# Hyperfine form-factor filtering of antiferromagnetic fluctuations

**Student:** Copper and oxygen nuclei in one CuO₂ plane are relaxed by the same electron spins. How can antiferromagnetic correlations affect them differently?

**Lecturer:** Each nucleus sees a different sum of those spins. Start from three premises.

1. $N$ dimensionless electron spins $\mathbf S_j$ occupy the Cu sites of a large square lattice of constant $a$, with an O site midway along each bond. They are paramagnetic, and their correlations are invariant under lattice symmetries and spin rotations. An applied field along $z$ quantises the nuclei; its effect on the electrons is left out.
2. A nuclear spin $\mathbf I$ has the coupling $H=\mathbf I\cdot\mathbf b$, weak enough for the golden rule. With isotropic coupling energies $A$ (on-site), $B$ and $C$ (transferred), and $\boldsymbol\delta$ running over the four nearest Cu neighbours,
$$\mathbf b_{\rm Cu}=A\,\mathbf S_0+B\sum_{\boldsymbol\delta}\mathbf S_{\boldsymbol\delta},\qquad \mathbf b_{\rm O}=C\,(\mathbf S_0+\mathbf S_{a\hat x}).$$
3. Nuclear transition frequencies $\omega_n$ are much smaller than $k_BT/\hbar$ and than the electron spin relaxation rate $\omega_{\rm sf}$ introduced below.

## Form factors

**Student:** Those couplings are local. Where does a wave vector come in?

**Lecturer:** Insert $\mathbf S_j=N^{-1/2}\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_j}\mathbf S_{\mathbf q}$, measuring positions from the nucleus. Then $\mathbf b=N^{-1/2}\sum_{\mathbf q}F(\mathbf q)\mathbf S_{\mathbf q}$. Copper has neighbours at $\pm a$ along both axes, and oxygen at $\pm a/2$ along $x$. Pairing the exponentials gives

$$F_{\rm Cu}=A+2B(\cos q_xa+\cos q_ya),\qquad F_{\rm O}=2C\cos\frac{q_xa}{2}.\tag{1}$$

At the antiferromagnetic wave vector $\mathbf Q=(\pi/a,\pi/a)$, we have $F_{\rm Cu}=A-4B\equiv\Delta$ and $F_{\rm O}=0$. In a staggered pattern the two neighbours of oxygen are opposite, and their fields cancel.

## From form factor to rate

**Student:** That is a static pattern. Relaxation needs fluctuations.

**Lecturer:** The same $F$ weights the fluctuations. Define

$$G(\omega)=\int dt\,e^{i\omega t}\langle b^x(t)\,b^x(0)\rangle .$$

By spin isotropy, $b^y$ has the same spectrum and is uncorrelated with $b^x$. Between levels $m$ and $m\pm1$, the matrix elements of $I^x$ and $I^y$ each have squared modulus $\tfrac14[I(I+1)-m(m\pm1)]$. The golden rule therefore gives the transition rates

$$W\,[I(I+1)-m(m\pm1)],\qquad W=\frac{G(\omega_n)}{2\hbar^2},$$

where premise 3 lets us use one $W$ for all transitions. The upward rate minus the downward rate is $-2Wm$. Hence the departure of $\langle I^z\rangle$ from equilibrium decays at $1/T_1=2W=G/\hbar^2$.

Let $\chi=\chi'+i\chi''$ be the response of $S^x_{\mathbf q}$ to a perturbation $-f e^{-i\omega t}S^x_{-\mathbf q}$, so that $\chi$ is an inverse energy. The fluctuation–dissipation theorem for thermal equilibrium states

$$\int dt\,e^{i\omega t}\langle S^x_{\mathbf q}(t)S^x_{-\mathbf q}(0)\rangle=\frac{2\hbar\chi''}{1-e^{-\hbar\omega/k_BT}}\simeq 2k_BT\,\frac{\chi''}{\omega}.$$

Translation invariance removes cross terms between different wave vectors. With a bar for the Brillouin-zone average $N^{-1}\sum_{\mathbf q}$,

$$\frac1{T_1T}=\frac{2k_B}{\hbar^2}\;\overline{|F(\mathbf q)|^2\,\frac{\chi''(\mathbf q,\omega_n)}{\omega_n}}.\tag{2}$$

**Student:** But $F_{\rm O}$ vanishes on a line, which has no area. Why should that matter in an average?

**Lecturer:** It matters when the spectrum is concentrated near that line, so we need a fourth premise. Put $\mathbf k=a(\mathbf q-\mathbf Q)$ and $\varepsilon=4-2\cos k_x-2\cos k_y$, which is periodic and tends to $k^2$ near $\mathbf Q$. Assume

$$\chi(\mathbf q,\omega)=\frac{\chi_Q}{1+(\xi/a)^2\varepsilon-i\omega/\omega_{\rm sf}},$$

with staggered susceptibility $\chi_Q$ and correlation length $\xi$. For $\omega\ll\omega_{\rm sf}$,

$$\frac{\chi''}{\omega}=\frac{\chi_Q}{\omega_{\rm sf}\,[1+(\xi/a)^2\varepsilon]^2}=\frac{\chi_0}{\Gamma}\,\frac1{u^2},\tag{3}$$

where $\mu=a^2/\xi^2$, $u=\mu+\varepsilon$, $\chi_0=\mu\chi_Q$ and $\Gamma=\omega_{\rm sf}/\mu$. Near $\mathbf Q$ this is a squared Lorentzian, proportional to $(1+|\mathbf q-\mathbf Q|^2\xi^2)^{-2}$.

## The zone averages

**Student:** If oxygen misses the peak, it lives on the tails. I would not trust a small-$k$ expansion there.

**Lecturer:** Then keep the whole zone. Equation (1) becomes

$$F_{\rm Cu}=\Delta+B\varepsilon=\Delta'+Bu,\qquad F_{\rm O}^2=C^2(2-2\cos k_x),$$

with $\Delta'=\Delta-B\mu$. Since $u$ is symmetric in $k_x$ and $k_y$, we may replace $F_{\rm O}^2$ inside the average by $C^2\varepsilon/2=C^2(u-\mu)/2$. Both rates then reduce to two integrals, $g_1=\overline{u^{-1}}$ and $g_2=\overline{u^{-2}}$.

Set $\zeta=4+\mu$. For $w>2$, the average of $1/(w-2\cos k_y)$ over $k_y$ is $(w^2-4)^{-1/2}$, so

$$g_1=\frac1\pi\int_0^\pi\frac{dk_x}{\sqrt{(\zeta-2\cos k_x)^2-4}}.$$

The substitution $\tan(k_x/2)=\sqrt{\mu/\zeta}\,\tan\theta$ turns this into

$$g_1=\frac{2}{\pi\zeta}\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-\kappa\sin^2\theta}}=\frac{2K(\kappa)}{\pi\zeta},\qquad\kappa=\frac{16}{\zeta^2}.\tag{4}$$

Here $K$, and $E$ below, are the complete elliptic integrals of the first and second kind with parameter $\kappa$. Next, $g_2=-dg_1/d\mu$. Using $dK/d\kappa=[E-(1-\kappa)K]/[2\kappa(1-\kappa)]$, the terms in $K$ cancel and leave

$$g_2=\frac{2E(\kappa)}{\pi\mu(8+\mu)}.\tag{5}$$

Inserting (3) into (2) now gives, for any $\xi$,

$$\left(\frac1{T_1T}\right)_{\rm Cu}=\frac{2k_B\chi_0}{\hbar^2\Gamma}\left[\Delta'^2g_2+2B\Delta'g_1+B^2\right],\tag{6}$$

$$\left(\frac1{T_1T}\right)_{\rm O}=\frac{2k_B\chi_0}{\hbar^2\Gamma}\,\frac{C^2}{2}\left[g_1-\mu g_2\right].\tag{7}$$

**Student:** I cannot see a filter in those elliptic integrals.

**Lecturer:** Take $\xi\gg a$. Then $1-\kappa\simeq\mu/2$, $K\simeq\tfrac12\ln[16/(1-\kappa)]$ and $E\to1$, so

$$g_1\simeq\frac1{4\pi}\ln\frac{32}{\mu},\qquad g_2\simeq\frac1{4\pi\mu}.$$

For $A\ne4B$, the $g_2$ term dominates (6) as $\mu\to0$. In (7) that same divergence is multiplied by $\mu$, which is the filter at work. Restoring $\chi_Q$ and $\omega_{\rm sf}$,

$$\left(\frac1{T_1T}\right)_{\rm Cu}\simeq\frac{2k_B}{\hbar^2}\,(A-4B)^2\,\frac{\chi_Q\,a^2}{4\pi\xi^2\omega_{\rm sf}},\tag{8}$$

$$\left(\frac1{T_1T}\right)_{\rm O}\simeq\frac{2k_B}{\hbar^2}\,C^2\,\frac{\chi_Q\,a^4}{8\pi\xi^4\omega_{\rm sf}}\left[\ln\frac{32\xi^2}{a^2}-1\right].\tag{9}$$

## How much does oxygen escape?

**Student:** Equation (9) still contains $\chi_Q$. How can you call oxygen nearly unenhanced?

**Lecturer:** That statement needs a premise about how the parameters vary together. Suppose $\chi_0$ and $\Gamma$ stay fixed as $\xi$ grows, so that $\chi_Q\propto\xi^2$ and $\omega_{\rm sf}\propto\xi^{-2}$. Then $1/T_1T$ grows as $\xi^2$ for copper and as $\ln\xi$ for oxygen. The logarithm comes from the tails: for $a/\xi\ll k\ll1$, the filter $k^2$, the spectrum $k^{-4}$ and the area element $k\,dk$ combine to $dk/k$.

The ratio of the rates needs no such premise, because $\chi_Q$ and $\omega_{\rm sf}$ cancel:

$$\frac{(1/T_1)_{\rm Cu}}{(1/T_1)_{\rm O}}\simeq\frac{2(A-4B)^2}{C^2}\,\frac{(\xi/a)^2}{\ln(32\xi^2/a^2)-1}.\tag{10}$$

**Student:** And if the two oxygen couplings are unequal?

**Lecturer:** Take them as $C(1\pm\eta)$. Then

$$|F_{\rm O}|^2=4C^2\eta^2+4C^2(1-\eta^2)\cos^2\frac{q_xa}{2}.$$

The constant term lets the peak through. In (7), the factor $\tfrac12C^2(g_1-\mu g_2)$ is multiplied by $1-\eta^2$, and $4C^2\eta^2g_2$ is added to it. The two contributions are equal at

$$\eta_*^2=\frac{g_1-\mu g_2}{8g_2+g_1-\mu g_2}.\tag{11}$$

This tends to zero as $\xi\to\infty$, so longer correlations demand more nearly equal couplings.

## The copper spin echo

**Student:** Equation (8) mixes the static $\chi_Q$ with the dynamic $\omega_{\rm sf}$. Can they be separated?

**Lecturer:** Yes, through the echo decay. By premise 3 the electrons follow the nuclei adiabatically. The Cu nuclei apply the perturbation $\sum_{\mathbf q}F_{\rm Cu}I^z_{-\mathbf q}S^z_{\mathbf q}$, and linear response changes the energy by $-\tfrac12\sum_{\mathbf q}F_{\rm Cu}^2\chi(\mathbf q,0)|I^z_{\mathbf q}|^2$. In real space each pair of nuclei acquires a coupling $J_{ij}I_i^zI_j^z$, with

$$J_{ij}=-\overline{F_{\rm Cu}^2\,\chi(\mathbf q,0)\,e^{i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}}.$$

**Student:** Isotropic couplings must also produce flip-flop terms.

**Lecturer:** They do, so the echo needs its own premises. Static differences between local resonance frequencies put the flip-flops off resonance, and the echo time $t$ is short compared with $T_1$. We observe the transition between $m=\pm\tfrac12$, and an ideal pulse at $t/2$ interchanges these levels. Each other site independently has probability $p$ of holding a nucleus that the pulse flips, with either sign of $m$ equally likely.

An unflipped neighbour is refocused. A flipped one leaves a phase $\pm J_{0j}t/2\hbar$. Averaging, the echo amplitude is

$$M(t)=\prod_{j\ne0}\left[1-p+p\cos\frac{J_{0j}t}{2\hbar}\right]=1-\frac{pt^2}{8\hbar^2}\sum_{j\ne0}J_{0j}^2+\dots$$

Define $T_{2G}$ by matching the $t^2$ term to that of $\exp(-t^2/2T_{2G}^2)$. Parseval's theorem, with the term $j=0$ subtracted, gives

$$\frac1{T_{2G}^2}=\frac{p\chi_0^2}{4\hbar^2}\left[\overline{F_{\rm Cu}^4/u^2}-\left(\overline{F_{\rm Cu}^2/u}\right)^2\right].$$

Insert $F_{\rm Cu}=\Delta'+Bu$. The first average is $\Delta'^4g_2+4\Delta'^3Bg_1$ plus bounded terms, and the subtracted square grows as $g_1^2$. The power law in $g_2$ outgrows these logarithms, so for $\xi\gg a$ and $A\ne4B$,

$$\frac1{T_{2G}}\simeq\frac{\sqrt p\,(A-4B)^2}{4\sqrt\pi\,\hbar}\,\frac{\chi_Q\,a}{\xi}.\tag{12}$$

This contains no $\omega_{\rm sf}$, and at fixed $\chi_0$ it grows as $\xi$.

## A numerical illustration

**Student:** What does that give for $^{17}$O in undoped Sr₂CuO₂Cl₂?

**Lecturer:** Represent it by one model plane obeying the four premises. All parameters are assumed, so the results are the model's and not the compound's. Take $A$ = 0.0003 meV, $B$ = 0.0004 meV, $C$ = 0.0003 meV, $\chi_0$ = 4 eV⁻¹ and $\hbar\Gamma$ = 500 meV, at a temperature of 400 K, with the three assumed correlation lengths in the table.

Assume also nuclear frequencies $\omega_n/2\pi$ of at most 100 MHz. Then $\hbar\omega_n/k_BT$ is at most 1.2 × 10⁻⁵ and $\omega_n/\omega_{\rm sf}$ at most 3.3 × 10⁻⁴, in keeping with premise 3. Equations (4) to (7) give the rates and their ratio, and the last column gives the large-$\xi$ form.

| $\xi/a$ | $^{17}$O rate $1/T_1$ (s⁻¹) | Cu rate $1/T_1$ (s⁻¹) | Cu/O ratio | Ratio from (10) |
|---|---|---|---|---|
| 5 | 16.9 | 2620 | 155 | 165 |
| 10 | 21.2 | 1.10 × 10⁴ | 520 | 531 |
| 20 | 25.4 | 4.47 × 10⁴ | 1760 | 1780 |

From the first row to the last, $\chi_Q$ rises by a factor of 16. The copper rate rises by a factor of 17.1, and the oxygen rate by a factor of 1.50. In the last row, by (11), an imbalance of $\eta_*$ = 0.051 between the two oxygen couplings would make the leaked contribution to the $^{17}$O rate equal to the filtered one.

The step from the zone averages (6) and (7) to the large-$\xi$ forms (8) and (9) exposes the filter, and the plot shows all four as rates $1/T_1$ against $\xi/a$ at 400 K, with equal oxygen couplings and with $A$, $B$, $C$, $\chi_0$ and $\Gamma$ fixed at the assumed values. The copper rate approaches growth as $\xi^2$, while the oxygen rate rises only as $\ln\xi$. The large-$\xi$ forms overestimate both rates at $\xi=a$, but follow them closely once $\xi$ exceeds several lattice constants.

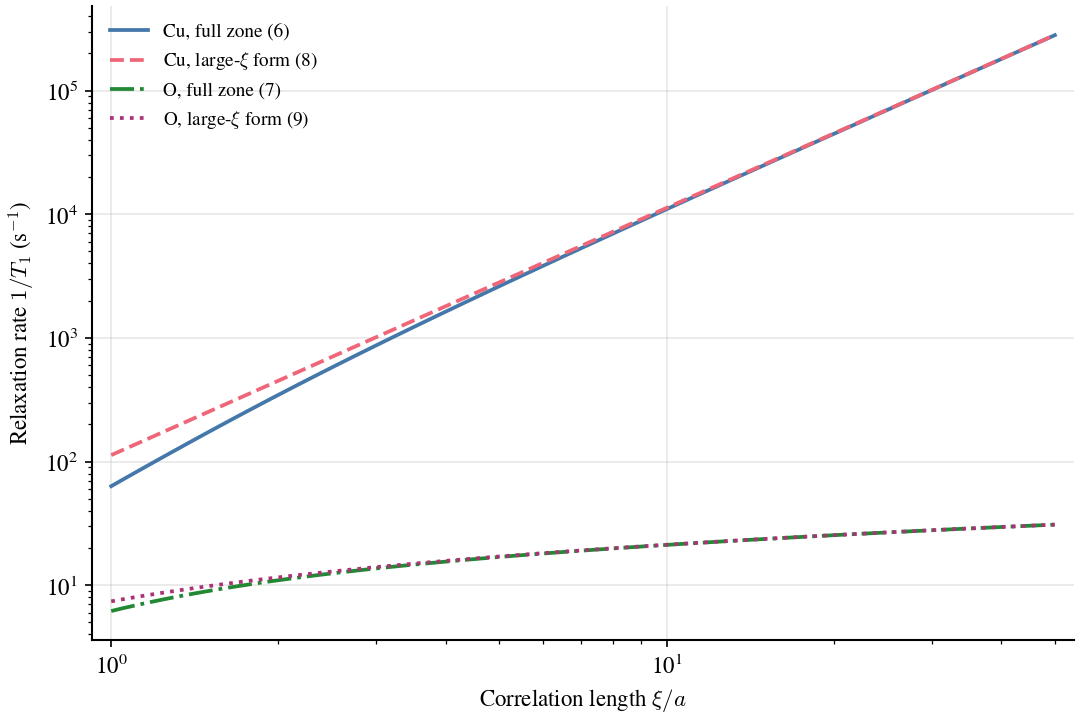

